# Ignition limit of an exothermic etch: response of an aluminium film on a membrane

## Question

An aluminium film is etched in Cl$_2$ on a thermally isolated membrane. The reaction heats the membrane, and the warmer film etches faster. Starting from a steady state, make one of these changes:

1. Warm the holder by 3 K.
2. Raise the prefactor of the etch rate by 10%.
3. Lower the cooling coefficient by 10%.
4. Raise the activation energy by 2% at fixed prefactor.
5. Double the film thickness.

Predict the sign and size of each temperature change. Then find how far the parameters can move before the cool steady state is lost.

## Premises

Film and membrane share one uniform temperature $T$ and have heat capacity $C$ per unit area. They lose heat $h(T-T_c)$ per unit area and time to a holder at $T_c$. The cooling coefficient $h$ is independent of temperature and film thickness. All heating other than the reaction supplies a constant flux $q$.

The film covers the membrane and lasts long enough for $T$ to settle. Each unit volume removed leaves a constant heat $Q$ behind. The Cl$_2$ supply is unlimited, so the thickness removed per unit time follows an Arrhenius law with constant prefactor $R_\infty$ and activation energy $E$:

$$R(T)=R_\infty e^{-E/k_BT}.$$

The heat balance is then

$$C\frac{dT}{dt}=QR(T)-h(T-T_0),\qquad T_0=T_c+\frac{q}{h}. \tag{1}$$

Here $T_0$ is the temperature set by the other heating, and $\Delta T=T-T_0$ is the extra rise due to the reaction.

The holder is at 300 K. The following parameters are assumed, so all numerical results belong to this model and are not data for aluminium.

| Assumed parameter | Value |
|---|---|
| $h$ | 100 W/(m² K) |
| $q$ | 2000 W/m² |
| $Q$ | 50 kJ/cm³ |
| $E$ | 0.5 eV |
| $R(T_0)$ in the reference state, which fixes $R_\infty$ | 10 nm/s |

## The ignition limit

Define

$$\varepsilon=\frac{k_BT_0}{E},\qquad \theta=\frac{E\,\Delta T}{k_BT_0^2},\qquad \psi=\frac{QR(T_0)E}{h\,k_BT_0^2}.$$

Since $T=T_0(1+\varepsilon\theta)$, the rate is $R(T)=R(T_0)\,e^{\theta/(1+\varepsilon\theta)}$. A steady state of (1) therefore satisfies

$$\psi=F(\theta)\equiv\theta\,e^{-\theta/(1+\varepsilon\theta)}. \tag{2}$$

The feedback gain $g$ is the slope of the reaction heating divided by the slope of the cooling. In a steady state $QR=h\,\Delta T$, so

$$g=\frac{Q}{h}\frac{dR}{dT}=\frac{E\,\Delta T}{k_BT^2}=\frac{\theta}{(1+\varepsilon\theta)^2}.$$

Linearising (1) shows that for $g<1$ a small disturbance decays with time constant $C/[h(1-g)]$.

Because $d\ln F/d\theta=(1-g)/\theta$, the function $F$ rises from zero until $g=1$. For $\varepsilon<1/4$ this first maximum lies at the smaller root of $\theta=(1+\varepsilon\theta)^2$:

$$\theta_*=\frac{4}{\left(1+\sqrt{1-4\varepsilon}\right)^2},\qquad \psi_*=\theta_*e^{-\sqrt{\theta_*}}. \tag{3}$$

The cool state is the solution on this rising branch, so it exists if and only if $\psi\le\psi_*$. For larger $\psi$, heating exceeds cooling along the whole branch and the temperature climbs past its end. This is ignition.

Expanding (3) gives $\theta_*=1+2\varepsilon+O(\varepsilon^2)$ and $\psi_*=e^{-1}[1+\varepsilon+O(\varepsilon^2)]$. To leading order for $k_BT_0\ll E$, the condition for a cool state and the extra rise at the limit are

$$\frac{QR(T_0)E}{h\,k_BT_0^2}\le\frac1e,\qquad \Delta T_*=\frac{k_BT_0^2}{E}. \tag{4}$$

## Reference state

The parameters give $T_0$ = 320 K, $\varepsilon$ = 0.0552 and $\psi$ = 0.283. This is below both $1/e$ = 0.368 and $\psi_*$ = 0.390. At this $T_0$, the extra rise at the limit is 17.6 K from (4) and 19.9 K from (3).

Solving (2) gives $\theta$ = 0.432, hence $\Delta T$ = 7.63 K and $T$ = 327.6 K. The gain is $g$ = 0.412, and $1/(1-g)$ = 1.70.

## Prediction by reasoning

Two differentials, taken at fixed $Q$ and $q$, carry the predictions. The definition of $\psi$ gives the movement towards ignition:

$$d\ln\psi=d\ln R_\infty-d\ln h+\left(\frac1\varepsilon-2\right)\frac{dT_0}{T_0}-\left(\frac1\varepsilon-1\right)d\ln E, \tag{5}$$

with $dT_0=dT_c-(q/h)\,d\ln h$. The steady form of (1) gives the temperature response:

$$dT=\frac{dT_c+\Delta T\,d\ln R_\infty-(T-T_c)\,d\ln h-\Delta T\,dE/(k_BT)}{1-g}. \tag{6}$$

Each direct effect in the numerator is amplified by $1/(1-g)$, which diverges at the ignition limit. The estimates below are first order in the fractional changes.

**1. Warmer holder.** The membrane follows the holder, and the faster reaction adds more heat, so $T$ rises by more than $T_c$ does. Equation (6) predicts a rise of 5.1 K. In (5) the growth of the rate, $1/\varepsilon$, outweighs the term $-2$ from $T_0^2$, and $\psi$ rises by 15%.

**2. Larger prefactor.** The reaction heat grows while $T_0$ stays fixed, so $\psi$ rises by 10%. The change acts on the extra rise $\Delta T$, and (6) predicts that $T$ rises by 1.3 K.

**3. Weaker cooling.** The reaction heat is removed less well, and the flux $q$ also lifts $T_0$. The change therefore acts on the whole rise $T-T_c$. For equal percentages, the temperature response exceeds that of change 2 by the factor $(T-T_c)/\Delta T$ = 3.6. The predicted rise is 4.7 K, and $\psi$ grows by 20%.

**4. Higher activation energy.** The factor $E$ in $\psi$ increases, but the exponential fall of $R(T_0)$ outweighs it because $1/\varepsilon>1$. Thus $\psi$ falls by 34% and $T$ falls by 4.6 K. If $R(T_0)$ were held fixed instead of $R_\infty$, $\psi$ would be proportional to $E$ and would rise.

**5. Thicker film.** Thickness enters (1) through $C$, which drops out of the steady state. The steady temperature and $\psi$ are unchanged, while the settling time grows in proportion to $C$.

## Calculation

For each change, recompute $T_0$, $\varepsilon$ and $\psi$, and solve (2) on the cool branch. The etch rate follows from $R=h\,\Delta T/Q$. The symbol $\delta$ denotes the difference from the reference state.

| Change | $\psi$ | $\delta\psi/\psi$ (%) | $g$ | $\delta T$ predicted (K) | $\delta T$ calculated (K) | $\delta R/R$ (%) |
|---|---|---|---|---|---|---|
| 1. Holder | 0.329 | 16 | 0.54 | 5.1 | 5.7 | 35 |
| 2. Prefactor | 0.312 | 10 | 0.49 | 1.3 | 1.4 | 19 |
| 3. Cooling | 0.352 | 24 | 0.63 | 4.7 | 6.6 | 42 |
| 4. Activation energy | 0.201 | -29 | 0.25 | -4.6 | -3.1 | -41 |
| 5. Thickness | 0.283 | 0 | 0.41 | 0 | 0 | 0 |

Every predicted sign is confirmed, and all five cases keep a cool state. In changes 1 to 3 the gain grows, and the calculated rise exceeds the first-order prediction. In change 4 the gain falls, and the calculated drop is smaller than predicted.

Change 3 also gives a result for uniformity. Of two thermally independent membranes on one wafer, the one with 10% less cooling etches 42% faster, although both have the same chemistry and reactant supply.

## Distance to ignition

Move one parameter until $\psi$ reaches $1/e$, or until it reaches $\psi_*$ evaluated at the changed $\varepsilon$.

| Change that reaches the limit | Leading order, (4) | Full Arrhenius law, (3) |
|---|---|---|
| Rise of $T_c$ (K) | 5.3 | 6.5 |
| Rise of $R_\infty$ (%) | 30 | 38 |
| Fall of $h$ (%) | 12 | 14 |
| Fall of $E$ at fixed $R_\infty$ (%) | 1.5 | 1.9 |

In each row, (4) gives the smaller margin. Doubling change 2 gives $\psi$ = 0.340, below both limits, so the cool state survives. Doubling change 3 gives $\psi$ = 0.454, above both $1/e$ and the corresponding $\psi_*$ = 0.390, so the membrane ignites.

Compared with the leading-order form $\theta e^{-\theta}$, which peaks at $1/e$ for $\theta=1$, the full $F(\theta)$ of (2) at the reference $\varepsilon$ = 0.0552 peaks slightly higher and later, at $\psi_*$ = 0.390 for $\theta_*$ = 1.13. The cool state lies where a line of constant $\psi$ crosses the rising branch, at $\theta$ = 0.432 for the reference state. The line for 20% less cooling passes above both maxima, so it has no such crossing.

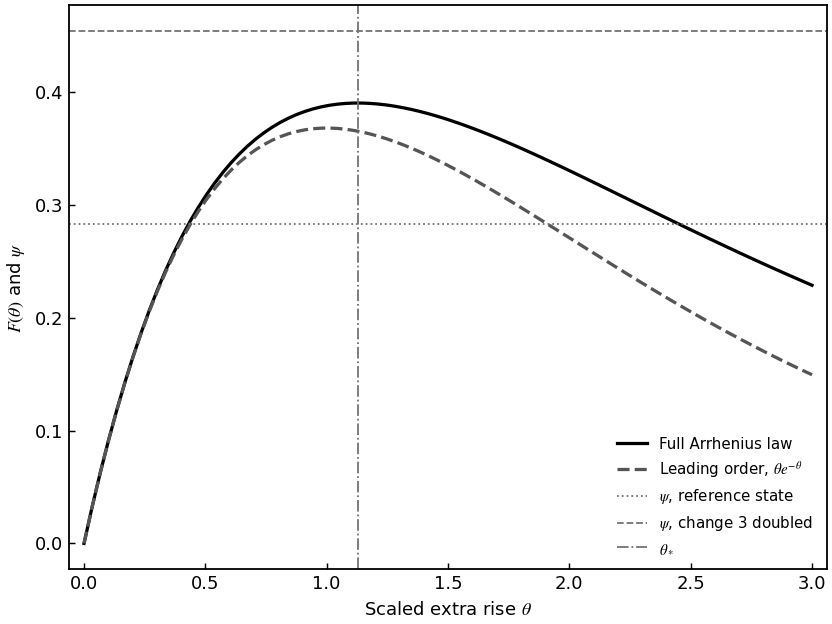

